I want the largest steady ion current that one aperture of a gridded ion source can pass, and I build it from a planar model of the gap between the screen grid and the accelerator grid. I work in SI units and adopt four premises.

\begin{enumerate}
\item The ions leave a plane emitting surface at $x=0$, which stands for the boundary of the source plasma in the screen aperture. They leave the gap through an equipotential plane at $x=d$, which stands for the accelerator grid. The distance $d$ between these planes is the effective length.
\item The flow is steady, and no quantity varies across the beam.
\item The gap holds one ion species, of charge $q>0$ and mass $M$, and no electrons. The ions move nonrelativistically, without collisions and without a magnetic field. None is created, lost or turned back inside the gap.
\item The ions start from rest at $x=0$. Problem 6 replaces this premise by a finite starting energy.
\end{enumerate}

I write $\phi(x)$ for the electrostatic potential and measure the potential drop from the emitting surface:
\begin{equation}
U(x)=\phi(0)-\phi(x),\qquad U(0)=0,\qquad U(d)=V_t>0 .
\label{eq:drop}
\end{equation}
If the emitting surface lies at $V_b$ above ground and the accelerator grid at $V_a$ below ground, the total voltage is $V_t=V_b+V_a$. A prime denotes $d/dx$. The field along the beam is $E=-\phi'=U'$, and I call its value at the emitting surface $E_0$. The current density $J$ is positive for ions moving toward larger $x$.

\subsection*{Problem 1. One equation for the gap}

Combine the motion of the ions with their space charge into one differential equation for $U(x)$, and integrate it once.

\paragraph{Solution.}
An ion that has fallen through the drop $U$ has kinetic energy $qU$. In a steady flow without sources or sinks, charge conservation makes $J$ the same on every plane. The speed $v$ and the number density $n$ are therefore
\begin{equation}
v=\sqrt{\frac{2qU}{M}},\qquad n=\frac{J}{qv}.
\label{eq:vn}
\end{equation}
Poisson's equation reads $\phi''=-qn/\varepsilon_0$. Since $U''=-\phi''$, inserting \eqref{eq:vn} gives
\begin{equation}
U''=\frac{K}{\sqrt U},\qquad K=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2q}} .
\label{eq:poisson}
\end{equation}
The current, the charge and the mass have merged into the single constant $K$. I multiply by $2U'$, so that the left side becomes the derivative of $U'^2$ and the right side the derivative of $4\sqrt{U}\,K$. Integration from the emitting surface, where $U=0$ and $U'=E_0$, yields
\begin{equation}
U'^2=E_0^2+4\sqrt{U}\,K .
\label{eq:first}
\end{equation}

I still need the sign of $U'$. A negative $E_0$ would make $U$ negative just beyond the emitting surface, and an ion starting from rest would have negative kinetic energy there. A flow therefore requires $E_0\ge 0$. By \eqref{eq:poisson} the field increases with $x$, so $U'>0$ for $x>0$. I take the positive root of \eqref{eq:first}, and I may use $U$ in place of $x$ as the variable of integration.

\subsection*{Problem 2. The upper bound on the current density}

Show that at fixed $V_t$ and $d$ the current density cannot exceed a certain value, and find the condition under which it reaches that value.

\paragraph{Solution.}
I write $dx=dU/U'$ and add up the length of the gap:
\begin{equation}
d=\int_0^{V_t}\frac{dU}{\sqrt{E_0^2+4\sqrt{U}\,K}} .
\label{eq:length}
\end{equation}
Dropping the non-negative term $E_0^2$ cannot decrease the integrand. Hence
\begin{equation}
d\le\frac{1}{2\sqrt K}\int_0^{V_t}U^{-1/4}\,dU=\frac{2V_t^{3/4}}{3\sqrt K},
\end{equation}
with equality if and only if $E_0=0$. Squaring and solving for $K$, I find $K\le 4V_t^{3/2}/(9d^2)$. With the definition of $K$ in \eqref{eq:poisson} this becomes
\begin{equation}
J\le J_{\mathrm{CL}}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\,\frac{V_t^{3/2}}{d^2}.
\label{eq:CL}
\end{equation}
This is the Child--Langmuir law. The vanishing of the field at the emitting surface has come out as the condition for the largest current: the ions in the gap then screen that surface completely from the accelerator grid. For $J>J_{\mathrm{CL}}$ no value of $E_0$ satisfies \eqref{eq:length}, so no steady flow obeying the four premises exists.

\subsection*{Problem 3. Currents below the bound}

Find the relation between $J$ and $E_0$, and show that each current density between zero and $J_{\mathrm{CL}}$ belongs to one steady flow.

\paragraph{Solution.}
I introduce the dimensionless quantities
\begin{equation}
j=\frac{J}{J_{\mathrm{CL}}},\qquad f=\frac{E_0d}{V_t},\qquad w=\sqrt{\frac{U}{V_t}},\qquad a=\frac{16}{9}\,j .
\end{equation}
Because $K=4jV_t^{3/2}/(9d^2)$, equation \eqref{eq:length} turns into
\begin{equation}
1=\int_0^1\frac{2w\,dw}{\sqrt{f^2+aw}}
=\frac{4}{3a^2}\Bigl[(aw-2f^2)\sqrt{f^2+aw}\Bigr]_0^1 .
\label{eq:scaled}
\end{equation}
By \eqref{eq:first}, $g=\sqrt{f^2+a}$ is the field at $x=d$ in units of $V_t/d$. With $a=g^2-f^2$ the bracket equals $g^3-3f^2g+2f^3$, which factors as $(g-f)^2(g+2f)$. The factor $(g-f)^2$ cancels against the same factor in $a^2$ and leaves
\begin{equation}
3(g+f)^2=4(g+2f).
\end{equation}
This is a quadratic equation for $g+f$. With the abbreviation $s=\sqrt{1+3f}$ its positive root is $g+f=\tfrac23(1+s)$. Subtracting $2f=\tfrac23(s^2-1)$ gives $g-f=\tfrac23(1+s)(2-s)$. The product of the two expressions is $a$, so
\begin{equation}
j=\frac{(1+s)^2(2-s)}{4}
=\frac12\left[1+\left(1-\frac{3f}{2}\right)\sqrt{1+3f}\right].
\label{eq:jf}
\end{equation}
At $f=1$ I recover the empty gap, with $j=0$ and the uniform field $V_t/d$. At $f=0$ I recover the limit $j=1$. Between these ends the slope
\begin{equation}
\frac{dj}{df}=-\frac{27f}{8\sqrt{1+3f}}
\end{equation}
is negative, so each $j$ with $0<j\le1$ belongs to one value of $f$, and through \eqref{eq:first} to one potential profile. The slope vanishes at $f=0$, where $j=1-\tfrac{27}{16}f^2+O(f^3)$. The current thus approaches its limit quadratically as the field at the emitting surface goes to zero. When that field is half the field of the empty gap, the current is already 69.8 percent of the limit.

I compare the full result \eqref{eq:jf} with its quadratic approximation $1-\tfrac{27}{16}f^2$, cut off at zero, by plotting both against $f$ at fixed $V_t$ and $d$. The two curves meet the Child--Langmuir limit with a horizontal tangent at $f=0$. At larger fields the approximation falls too fast, giving $j=0.578$ instead of 0.698 at $f=1/2$, while the full result reaches zero only in the empty gap, at $f=1$.

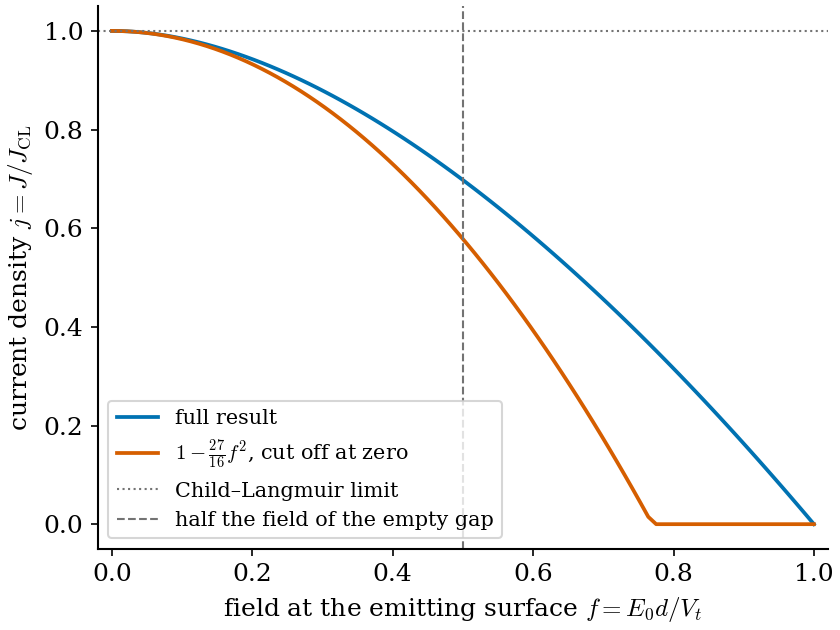

\subsection*{Problem 4. The gap at the limit}

For $J=J_{\mathrm{CL}}$, find the potential, field, speed and density profiles. Recover the current density from the stored charge and the transit time, and check the momentum balance.

\paragraph{Solution.}
With $E_0=0$, integrating \eqref{eq:first} up to an intermediate plane gives $x=2U^{3/4}/(3\sqrt K)$. I divide by the same relation at $x=d$ and differentiate the result:
\begin{equation}
U=V_t\left(\frac{x}{d}\right)^{4/3},\qquad
E=E_d\left(\frac{x}{d}\right)^{1/3},\qquad
E_d=\frac{4V_t}{3d}.
\label{eq:profile}
\end{equation}
The space charge raises the field at the accelerator plane to $4/3$ of its value in the empty gap. From \eqref{eq:vn}, with the exit speed $v_d=\sqrt{2qV_t/M}$,
\begin{equation}
v=v_d\left(\frac{x}{d}\right)^{2/3},\qquad
n=\frac{4\varepsilon_0V_t}{9qd^2}\left(\frac{x}{d}\right)^{-2/3}.
\label{eq:density}
\end{equation}
The density diverges at $x=0$ because a finite flux is carried there by ions at rest. The divergence is integrable, and both the charge per unit area $\sigma$ and the transit time $\tau$ are finite:
\begin{equation}
\sigma=\int_0^d qn\,dx=\frac{4\varepsilon_0V_t}{3d},\qquad
\tau=\int_0^d\frac{dx}{v}=\frac{3d}{v_d}.
\label{eq:tau}
\end{equation}
The first result equals $\varepsilon_0E_d$, as Gauss's law requires. In a steady flow the charge in the gap is replaced once per transit time, so
\begin{equation}
J=\frac{\sigma}{\tau}=\frac{4\varepsilon_0V_tv_d}{9d^2},
\end{equation}
which is \eqref{eq:CL} again. I can now read off where the exponents come from. The stored charge scales as $V_t/d$, the rate of its replacement as $\sqrt{V_t}/d$, and their product as $V_t^{3/2}/d^2$.

The ions carry momentum out of the gap at the rate $(J/q)Mv_d$ per unit area. At the limit this flux is
\begin{equation}
\Pi=\frac{J_{\mathrm{CL}}Mv_d}{q}=\frac{8\varepsilon_0V_t^2}{9d^2}=\frac{\varepsilon_0E_d^2}{2}.
\label{eq:momentum}
\end{equation}
It matches the electric force per unit area on the space charge, $\int_0^d\varepsilon_0E'E\,dx$, and it is independent of the charge and mass of the ion.

\subsection*{Problem 5. From the plane to the aperture}

Find the current limit of a circular screen aperture of diameter $D$. Deduce how it depends on the size of the optics, and what voltage and length are needed to carry a prescribed current density.

\paragraph{Solution.}
I add the premise that the planar flow fills the aperture uniformly and keeps the cross-section $\pi D^2/4$ up to the accelerator plane, where it passes without interception. This premise sets radial fields to zero and lets the axial geometry of the grids enter through the single length $d$. The current is then $I=J\pi D^2/4$. With \eqref{eq:CL} I obtain
\begin{equation}
I\le I_{\max}=\frac{\pi\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\;V_t^{3/2}\left(\frac{D}{d}\right)^2 .
\label{eq:aperture}
\end{equation}
This is the Child--Langmuir limit of the aperture, valid under the four opening premises and the premise of uniform filling. Defining the perveance as $P=I/V_t^{3/2}$, I can state it without the voltage:
\begin{equation}
P\le P_{\max}=\frac{\pi\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\left(\frac{D}{d}\right)^2 .
\label{eq:perveance}
\end{equation}

The two lengths enter through their ratio, so shrinking both by a common factor leaves the limit per aperture unchanged. For $N$ identical apertures, which I take to act independently, the total limit is $NI_{\max}$. At fixed total open area, halving $D$ and $d$ makes room for four times as many apertures and so quadruples the total limit. The voltages enter through the sum $V_b+V_a$, so a more negative accelerator grid raises the limit without changing the energy $qV_b$ with which an ion reaches a grounded target.

Suppose now that the plasma supplies the current density $J_s$, and let $j_s=J_s/J_{\mathrm{CL}}$ be evaluated at given $V_t$ and $d$. By Problems 2 and 3 the gap carries this supply if and only if $j_s\le1$. From the exponents in \eqref{eq:CL}, the lowest voltage that carries it at the same length, and the greatest length that carries it at the same voltage, are
\begin{equation}
V_{\min}=V_t\,j_s^{2/3},\qquad d_{\max}=\frac{d}{\sqrt{j_s}} .
\label{eq:margins}
\end{equation}

\subsection*{Problem 6. Ions that enter with a finite energy}

Replace the fourth premise: let all ions enter along $x$ with the same kinetic energy $qV_0>0$ and keep a positive speed throughout the gap. Find the factor by which the bound changes.

\paragraph{Solution.}
The kinetic energy is now $qW$ with $W=V_0+U$, and the steps of Problem 1 give $W''=K/\sqrt W$. I denote the values of $\sqrt W$ at the two ends by $r_0=\sqrt{V_0}$ and $r_1=\sqrt{V_0+V_t}$. A moving ion can climb a potential hill, so I have to admit both signs of $E_0$.

If $E_0<0$, the convex function $W$ first falls and then rises. It has one minimum inside the gap, where I set $\sqrt W=m$ with $0<m<r_0$. The first integral, taken from that minimum, is $W'^2=4(\sqrt W-m)K$. The distance from the minimum to a plane with $\sqrt W=r$ is
\begin{equation}
\int_{m^2}^{r^2}\frac{dW}{2\sqrt K\,(\sqrt W-m)^{1/2}}=\frac{2G(r,m)}{3\sqrt K},\qquad
G(r,m)=(r+2m)\sqrt{r-m}.
\end{equation}
The distances to the two ends add up to $d$, which gives
\begin{equation}
\tfrac32\,d\sqrt K=H(m),\qquad H(m)=G(r_0,m)+G(r_1,m).
\end{equation}
If instead $E_0\ge0$, the first integral is $W'^2=E_0^2+4(\sqrt W-r_0)K$. Dropping $E_0^2$ as in Problem 2 gives $\tfrac32d\sqrt K\le G(r_1,r_0)=H(r_0)$. In both cases the current is therefore bounded through the maximum of $H$ on $0\le m\le r_0$.

To locate that maximum I need
\begin{equation}
\frac{\partial G}{\partial m}=\frac{3(r-2m)}{2\sqrt{r-m}},\qquad
\frac{\partial^2G}{\partial m^2}=-\frac{3(3r-2m)}{4(r-m)^{3/2}}<0 .
\end{equation}
Thus $H$ is concave, and a stationary point is its maximum. With $S=r_0+r_1$, I try $m_*=r_0r_1/S$, which lies inside the interval. The two first derivatives there are $\pm3(r_0-r_1)/(2\sqrt S)$ and cancel. The maximum is
\begin{equation}
H(m_*)=\frac{r_0^2(r_0+3r_1)+r_1^2(r_1+3r_0)}{S^{3/2}}=S^{3/2}.
\end{equation}
Hence $K\le\frac{4}{9}S^3/d^2$, and with $\eta=V_0/V_t$ the bound on the aperture current becomes
\begin{equation}
I\le B\,I_{\max},\qquad B=\left(\sqrt\eta+\sqrt{1+\eta}\right)^3=1+3\sqrt\eta+O(\eta).
\label{eq:boost}
\end{equation}
For $\eta\to0$ this returns \eqref{eq:aperture}. The leading correction goes as the square root of the energy ratio, so for small $\eta$ it exceeds the ratio itself.

\subsection*{Problem 7. Extraction of Kr$^+$}

Ions of Kr$^+$, with $q=e$ and a mass of 83.8 amu, are extracted by a total voltage of 1200 V across a gap of 1 mm. Assume a model source whose emitting surface lies in the screen plane, so that $d$ equals the gap, and whose apertures have an assumed diameter of 0.8 mm.

(a) Find the limits on current density and current, and the state of the gap at the limit. (b) Find the number of apertures needed for a beam of 50 mA. (c) Find the operating margins for an assumed supply of 15 mA/cm$^2$. (d) Find the bound for an assumed starting energy of 2.0 eV.

\paragraph{Solution.}
(a) The exit speed is $v_d=\sqrt{2eV_t/M}$, which comes to 52.6 km/s. Equation \eqref{eq:CL} gives
\begin{equation}
J_{\mathrm{CL}}=24.8\ \mathrm{mA/cm^2},
\end{equation}
a value that does not depend on the assumed diameter. The aperture has the area 0.503 mm$^2$ and the ratio $D/d=0.80$, so \eqref{eq:aperture} gives
\begin{equation}
I_{\max}=0.125\ \mathrm{mA}.
\end{equation}
The limiting perveance \eqref{eq:perveance} is 3.00 × 10⁻⁹ A/V$^{3/2}$. From \eqref{eq:profile} and \eqref{eq:density}, the field at the accelerator plane is 1.60 kV/mm and the ion density there is 2.95 × 10¹⁶ m$^{-3}$. By \eqref{eq:tau} an ion crosses the gap in 57.1 ns, and by \eqref{eq:momentum} the beam carries a momentum flux of 11.3 Pa.

(b) I divide the required beam current by $I_{\max}$ and round up. The model source needs at least 401 apertures.

(c) The assumed supply corresponds to $j_s=0.604$. This is below one, so the gap carries it, with a current of 0.0754 mA per aperture. Solving \eqref{eq:jf} gives $f=0.583$, which leaves a field of 0.699 kV/mm at the emitting surface. By \eqref{eq:margins}, this field falls to zero and the limit is reached if I lower the total voltage to 858 V, or if I keep the voltage and increase the effective length to 1.29 mm.

(d) The assumed starting energy is 0.167 percent of the energy gained in the gap. Equation \eqref{eq:boost} gives $B=1.13$, a rise of the bound by 13 percent. At 1200 V across 1 mm, one aperture of the model source therefore passes at most 0.141 mA of Kr$^+$ when the ions enter with this energy, and at most 0.125 mA when they start from rest.